Two neutral molecules with no permanent dipoles still attract each other. A small model shows where the energy comes from. Give each molecule a single electronic excitation and treat it as a harmonic oscillator of frequency $\Omega_0$. In units where $\hbar = 1$, each oscillator has a zero-point energy $\tfrac12\Omega_0$, even in its ground state. Now let the Coulomb force couple the two. They no longer oscillate independently, but in a sum mode and a difference mode, with

$$\Omega_\pm^2 = \Omega_0^2 \pm 4\Delta\kappa ,$$

where $\Delta$ is the orbital energy gap of the excitation and $\kappa$ the strength of the coupling between the molecules.

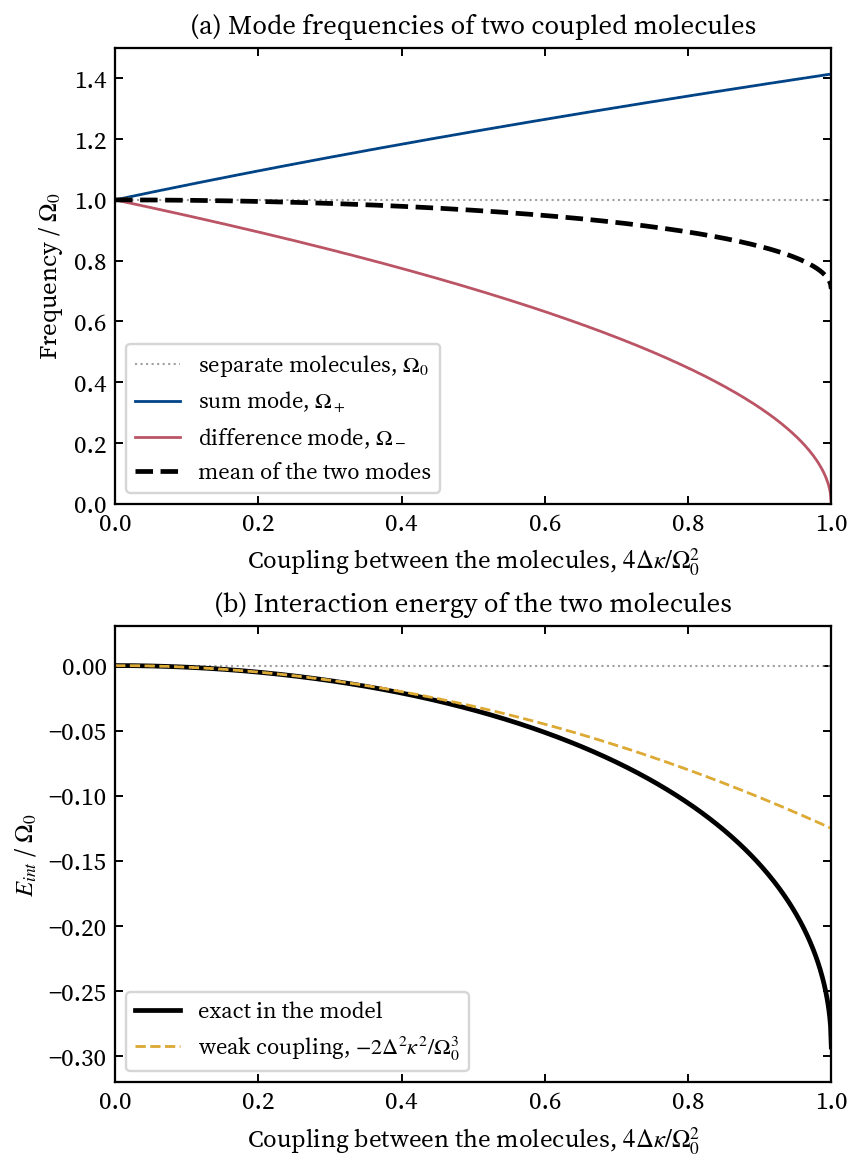

Begin with the two coloured curves in panel (a). Coupling raises one frequency and lowers the other. The *squares* shift by equal amounts, but the frequencies are square roots, and a square root changes faster on its way down than on its way up. At a coupling of 0.8 the blue curve has risen by about 0.34. Measure how far the red curve has fallen at the same place: the fall is larger than the rise.

The dashed curve turns this imbalance into an energy. The two modes together have the zero-point energy $\tfrac12(\Omega_+ + \Omega_-)$, which is just their mean frequency. The separate molecules had $\tfrac12\Omega_0 + \tfrac12\Omega_0 = \Omega_0$, the dotted line. The gap between dashed and dotted is therefore the interaction energy,

$$E_{int} = \tfrac12(\Omega_+ + \Omega_-) - \Omega_0 .$$

At 0.8 it is half the difference between your fall and the blue curve's rise, or about $0.1\,\Omega_0$. The energy has dropped, so the molecules attract.

Panel (b) plots this gap on a larger scale and shows how it grows. The black curve leaves zero with no slope: to first order, the rise of one mode cancels the fall of the other. What survives is quadratic in the coupling, the yellow curve. For distant dipoles at fixed orientation, $\kappa$ falls with separation $R$ as $R^{-3}$, so the energy falls as

$$E_{int} \propto -\kappa^2 \propto -R^{-6}.$$

This is the **dispersion attraction**.

The black curve also shows where that law ends. Doubling the coupling should multiply a quadratic energy by four. Read the black curve at 0.4, multiply by four, and compare with 0.8: the product lands on the yellow curve, while the black one already lies deeper. The reason is back in panel (a), where the red curve steepens as it heads for zero. At a coupling of 1 the difference mode has lost its restoring force, and the model has no stable ground state beyond. Well-separated molecules sit near the left edge, where black and yellow coincide.